The interval assumption in the Davis–Kahan sin Θ theorem

Student: The Davis–Kahan theorem puts the trial levels inside an interval and the unwanted levels outside it. I don't see why it needs the interval. I claim that the distance between the two sets of levels is enough, however they are interleaved.

Lecturer: Then we shall find the line of the proof that uses the interval, drop the assumption, and calculate what changes. First the conventions. A is a Hermitian n × n matrix. The k columns of X are orthonormal and span the trial subspace. M is a Hermitian k × k matrix whose eigenvalues mⱼ are the trial levels, and the residual is

R = AX − XM.

Choose k orthonormal eigenvectors of A as the target and collect them in V. The remaining n − k form the columns of U, so that AU = UΛ, where Λ is the diagonal matrix of the complementary levels λᵢ. The canonical angles between the trial and target subspaces are the angles whose cosines are the singular values of V†X. Put Y = U†X. Since VV† + UU† = 1, we have (V†X)†(V†X) + Y†Y = 1. The nonzero singular values of Y are therefore the nonzero sines of those angles, and ‖sin Θ‖ = ‖Y‖.

Student: In which norm?

Lecturer: In any unitarily invariant norm, that is, any norm fixed by the singular values. We shall need two of them. The spectral norm ‖Z‖₂ is the largest singular value, so ‖sin Θ‖₂ is the sine of the largest angle. The Frobenius norm is the square root of the sum of all |Zᵢⱼ|². Every unitarily invariant norm obeys ‖CZD‖ ≤ ‖C‖₂ ‖Z‖ ‖D‖₂. The theorem says that if all mⱼ lie in [a, b] and no λᵢ lies in (a − δ, b + δ), with δ > 0, then in each of these norms

‖sin Θ‖ ≤ ‖R‖/δ.   (1)

To prove it, multiply the residual from the left by U†. Because A is Hermitian, U†A = ΛU†, and

ΛY − YM = B,   where B = U†R.   (2)

The columns of U are orthonormal, so ‖B‖ ≤ ‖R‖. Now subtract the same multiple of the identity from A and from M, which changes neither R nor Y, so that the interval becomes [−r, r]. Then ‖M‖₂ ≤ r and ‖Λ⁻¹‖₂ ≤ 1/(r + δ). Writing Y = Λ⁻¹(ΛY) and using (2), we find

(r + δ)‖Y‖ ≤ ‖ΛY‖ ≤ ‖B‖ + ‖YM‖ ≤ ‖R‖ + r‖Y‖.   (3)

Cancel r‖Y‖ and you have (1).

Student: So the interval enters through the estimates of M and Λ⁻¹.

Lecturer: Yes, and through the demand that both hold with the same zero of energy. Every complementary level must be farther from that zero than every trial level. Suppose that one complementary level lies between two trial levels, and call it an intruder. Wherever you put the zero, one of those two trial levels is farther from it than the intruder is. The coefficient of ‖Y‖ on the right of (3) then exceeds the one on the left, and the chain gives no bound.

Student: That breaks your proof, but it need not break the result. Choose the columns of X so that M is diagonal. Then (2) can be solved entry by entry:

Yᵢⱼ = Bᵢⱼ/(λᵢ − mⱼ).   (4)

Let δ now mean the smallest distance between a trial level and a complementary level. Every entry obeys |Yᵢⱼ| ≤ |Bᵢⱼ|/δ, and I have used no interval.

Lecturer: Keep that meaning of δ. If you square your inequality and sum over i and j, you have proved (1) in the Frobenius norm for any interleaving. The spectral norm, however, depends on the signs of the entries as well as on their sizes. The matrix with rows (1, 1) and (1, −1) has orthogonal rows and spectral norm √2. Reverse one sign, so that both rows are (1, −1), and the spectral norm is 2. An intruder can make such a reversal, because the denominators in its row of (4) have opposite signs, while those in the row of a level above the whole interval have the same sign.

Student: I want to see that happen in a Hamiltonian. My case is the t2g manifold of a distorted oxide octahedron, say in a model of an SrVO₃ layer in a memory stack. If the eg levels lie above the t2g levels, where is the intruder?

Lecturer: Take one electron in the d shell of an ion in an oxygen octahedron. Without distortion, put the t2g orbitals yz, zx and xy at zero and the two eg orbitals at Δ. Let the distortion move yz to −s and zx to +s, and let it mix the orbitals with a strength g > 0. In the order yz, zx, xy, x² − y², the model is

A =
[ −s    0    g    g ]
[  0    s    g   −g ]
[  g    g    0    0 ]
[  g   −g    0    Δ ]

The other eg orbital is taken to stay uncoupled at Δ. It would add a zero row to Y, so we omit it. The pattern of couplings is assumed, and so are the values Δ = 2 eV, s = 100 meV and, to begin with, g = 1 meV. The numbers we obtain belong to this model and are not properties of SrVO₃.

Student: Then I take all three t2g orbitals as the trial subspace, with M the upper 3 × 3 block. Its eigenvalues are 0 and ±√(s² + 2g²). The residual has the single nonzero row (g, −g, 0), of norm √2 g. The complementary level is the highest eigenvalue of A, which is at least Δ by the variational principle. There is no intruder, and (1) gives

‖sin Θ‖₂ ≤ √2 g/[Δ − √(s² + 2g²)] = 7.44 × 10⁻⁴.

Lecturer: Correct, and diagonalising A gives 7.10 × 10⁻⁴. For the whole manifold the assumption holds and nothing needs correcting. Now ask how well yz and zx by themselves span an invariant subspace. X consists of the first two basis vectors, M = diag(−s, s), and the target is the first and third eigenvectors of A in ascending order of energy. The second eigenvector, which grows out of xy, is the intruder. The nonzero rows of R are (g, g) and (g, −g), so R†R is 2g² times the identity and ‖R‖₂ = √2 g. With δ measured from the computed intruder,

‖R‖₂/δ = 0.014142,

whereas the computed eigenvectors give

‖sin Θ‖₂ = 0.014158.

The sine exceeds the bound you proposed.

Student: Then my claim is false in the spectral norm. What replaces it?

Lecturer: Let us derive that under four premises. There are two trial levels, and the zero of energy is chosen so that they lie at ±s. There is one intruder, at η, with |η| < s. All other complementary levels, the far levels, obey |λ| ≥ Δ, with Δ ≥ 2s. The norm is the spectral norm. Since Δ − s ≥ s, the smallest distance is δ = s − |η|. Define ε = s/Δ, which is at most 1/2. The model meets these premises with the same s and Δ.

Write M = sσ, with σ = diag(−1, 1). Row i of (2) says that row i of Y, multiplied from the right by λᵢ − sσ, is row i of B. Because σ² = 1, the inverse of λ − sσ is (λ + sσ)/(λ² − s²). Hence

Y = PB + QBσ,   (5)

where P and Q are diagonal matrices with entries

Pᵢ = λᵢ/(λᵢ² − s²),   Qᵢ = s/(λᵢ² − s²).

Student: I can finish that with the triangle inequality. Put the intruder at the centre, so that η = 0 and δ = s. The largest |Qᵢ| is the intruder's, 1/s. The intruder has Pᵢ = 0, and the far levels have |Pᵢ| ≤ Δ/(Δ² − s²). So the right side of (1) is multiplied by 1 + ε/(1 − ε²), and the first correction is ε.

Lecturer: That is a valid bound, but you have added the largest entry of P to the largest entry of Q although they act on different rows. Keep the rows apart. Take a unit vector v and a weight w between 0 and 1. The Cauchy–Schwarz inequality, applied to component i of (5), gives

|(Yv)ᵢ|² ≤ [Pᵢ²/w + Qᵢ²/(1 − w)] × [w|(Bv)ᵢ|² + (1 − w)|(Bσv)ᵢ|²].

Replace the first bracket by its largest value over i, and sum over i. Both v and σv are unit vectors, so the second bracket sums to at most ‖B‖₂², which is at most ‖R‖₂². Therefore

‖sin Θ‖₂² ≤ ‖R‖₂² maxᵢ f(λᵢ),
f(λ) = [λ²/w + s²/(1 − w)]/(λ² − s²)².   (6)

This holds for every w, so we may choose w to suit the levels. Both |λ|/(λ² − s²) and s/(λ² − s²) decrease as |λ| grows beyond s. Every far level thus has f(λ) ≤ f(Δ), and we have two numbers to control, f(η) and f(Δ).

Student: For the centred intruder, f(0) = 1/[s²(1 − w)]. I recover 1/s² by letting w go to zero, but then f(Δ) diverges.

Lecturer: So choose w to make the two equal. Multiply f(0) = f(Δ) by (Δ² − s²)² and collect the terms that contain 1 − w:

[(Δ² − s²)² − s⁴]/[s²(1 − w)] = Δ²/w.

The numerator on the left is Δ²(Δ² − 2s²), so (Δ² − 2s²)w = s²(1 − w). The solution is

w₀ = s²/(Δ² − s²),

which lies between 0 and 1/3 under our premises. The common value of f is K²/s², with K² = 1/(1 − w₀). That gives

‖sin Θ‖₂ ≤ K ‖R‖₂/δ,
K² = (1 − ε²)/(1 − 2ε²) = 1 + ε²/(1 − 2ε²).   (7)

Expanding in ε,

K = 1 + ε²/2 + 7ε⁴/8 + O(ε⁶).   (8)

The first correction is ε²/2 = s²/(2Δ²). The factor K grows with ε and reaches √(3/2) at ε = 1/2, the edge of our premises.

Student: It is odd that the intruder causes the trouble, yet the correction vanishes when the far levels go to infinity with the intruder still in place.

Lecturer: In that limit the far rows of Y vanish and a single row remains. The spectral norm of a single row is its Euclidean length, which does not depend on the signs of its entries, so your argument from (4) applies to it. Reversing a sign can raise the norm when there is a second row for the first to line up with. The second row is smaller by a factor of order ε, and parallel rows add in quadrature. That is why the term linear in ε from your triangle inequality is absent from (8).

Student: But (7) is still an upper bound. You improved mine, and someone may improve yours until ε²/2 disappears too.

Lecturer: The model rules that out. Define

ρ = δ ‖sin Θ‖₂/‖R‖₂,

so that your original claim was ρ ≤ 1 and (7) says ρ ≤ K. Let g tend to zero. The residual is already of first order in g, so to that order we may put the unperturbed levels and eigenvectors into (4). The two rows of Y become

intruder:   g (1/s, −1/s),
eg level:   g (1/(Δ + s), −1/(Δ − s)).

The rows of R were orthogonal, and the division has given both rows of Y the same pattern of signs. Apply Y to the unit vector v = (1, −1)/√2:

Yv = √2 g (1/s, Δ/(Δ² − s²)).

The spectral norm of Y is at least the length of Yv. With ‖R‖₂ = √2 g and δ tending to s, the limit of ρ is at least L, where

L² = 1 + ε²/(1 − ε²)².   (9)

Compare this with (7). The denominators (1 − ε²)² and 1 − 2ε² differ by ε⁴, so L² and K² first differ at order ε⁶. No valid constant can be smaller than L. Both the ε² term and the ε⁴ term of (8) are therefore attained.

Student: You have also put the intruder at the centre by hand. At finite g it need not stay there, and a further distortion could move xy anywhere between the other two levels. Couldn't an intruder off the centre need a larger constant?

Lecturer: Formula (6) answers that too. Define

η₀ = s w₀ = s³/(Δ² − s²).   (10)

First let |η| ≤ η₀, and keep the weight w₀. The far levels still have f ≤ K²/s², which is at most K²/δ². For the intruder, use s² − η² = δ(s + |η|) to get

δ² f(η) = (K²s² + η²/w₀)/(s + |η|)².

In this range η²/w₀ ≤ s|η|. Since K ≥ 1, the numerator is at most K²(s + |η|)², so f(η) ≤ K²/δ². Thus (7) holds with the same K.

Now let |η| ≥ η₀, and choose instead w = |η|/(s + |η|). Substitution in (6) gives f(η) = 1/δ². For the far levels, putting the difference over a common denominator and factorising gives

1/δ² − f(Δ) = (Δ² − η²) [|η|(Δ² − s² + s|η|) − s³] / [|η| δ² (Δ² − s²)²].

The square bracket in the numerator is positive, because |η|(Δ² − s²) ≥ s³ by (10). So the largest value of f is the intruder's 1/δ², and (1) holds with the constant 1.

Student: Then (7) covers every position of the intruder, and my claim is right after all unless the intruder is within η₀ of the centre.

Lecturer: Under our four premises, yes. Now we can put in the assumed energies. They give ε = 0.0500, and the first correction is

ε²/2 = 0.125 %.

The full factor gives K − 1 = 0.1255 %, and the lower bound L falls short of K by 7.9 × 10⁻⁹. Your triangle inequality would have allowed 5.01 %. Our derivation excludes a violation outside the window |η| < η₀, where η₀ = 0.251 meV. At g = 1 meV the computed intruder lies at η = −2.0 × 10⁻⁷ meV, inside the window. The corrected bound is K‖R‖₂/δ = 0.014160, and the computed sine, 0.014158, respects it.

Student: The sine does not reach the corrected bound, though. You showed that it comes close as g tends to zero. What happens when the distortion mixes the orbitals more strongly?

Lecturer: Then the intruder's row of B becomes shorter relative to ‖R‖₂, and we can calculate by how much. Send Δ to infinity at fixed s and g, so that the t2g block is left. That block has the eigenvector (g, −g, s)/√(s² + 2g²) with eigenvalue zero, as you can check by multiplying. This is the intruder, so δ = s, and its first two components form the remaining row of Y. The largest angle θ obeys

sin θ = √2 g/√(s² + 2g²).

The intruder's row of B is (g, g) cos θ, while the norm of the residual is still √2 g, so

ρ = 1/√(1 + 2g²/s²) = cos θ = 1 − g²/s² + O(g⁴/s⁴).

We now know the second-order term in ε at vanishing g and the second-order term in g/s at vanishing ε. There is no mixed term εg/s, because reversing the signs of both trial orbitals turns g into −g and leaves the angles and ‖R‖₂ unchanged. To second order in the two small quantities, then,

ρ − 1 ≈ ε²/2 − g²/s².   (11)

The two terms cancel at g = s²/(√2 Δ), which is 3.54 meV. Here is (11) beside the result of diagonalising the 4 × 4 matrix, for four assumed couplings:

g (meV)    ρ − 1, diagonalisation (%)    ρ − 1, formula (11) (%)
1    0.1156    0.1150
3    0.0358    0.0350
5    -0.1233    -0.1250
10    -0.8604    -0.8750

The two couplings below that value violate the uncorrected inequality, and the two above it satisfy it. All four satisfy (7).

The cancellation between the two terms of (11) can be followed in the plot of ρ − 1 against g, with Δ = 2 eV and s = 100 meV held fixed. Formula (11) stays close to the result of diagonalisation, and both curves cross ρ = 1 near g = 3.5 meV. At weaker coupling the uncorrected inequality fails, and as g tends to zero ρ rises almost to K without exceeding it.

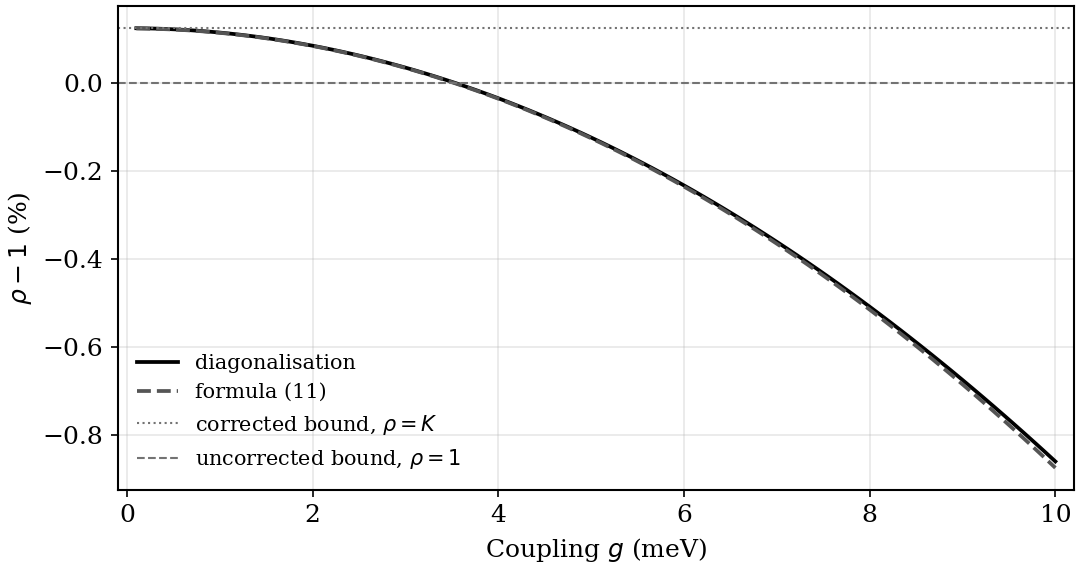

Student: That leaves the window to check. Go back to g = 1 meV, where the violation is the largest in the table, and raise the diagonal entry of xy by an assumed 1 meV. By your argument the violation should disappear.

Lecturer: The intruder moves to η = 0.9998 meV, which is beyond η₀, and diagonalisation gives ρ = 0.9913. That is below 1, as the argument requires, although the intruder is still between the trial levels.

Student: So for the whole t2g manifold of the model the interval exists and (1) stands. For the pair yz, zx with xy between them, the interval is lost, but (1) survives in the Frobenius norm with δ read as the smallest distance.

Lecturer: Yes. For the largest angle of that pair, the bound has to be multiplied by K = 1 + s²/(2Δ²) + …, an increase of 0.126 % with our assumed energies. The factor can be dropped when the intruder is at least 0.251 meV from the midpoint of the pair. With the intruder at the midpoint and the coupling tending to zero, the model attains the correction s²/(2Δ²).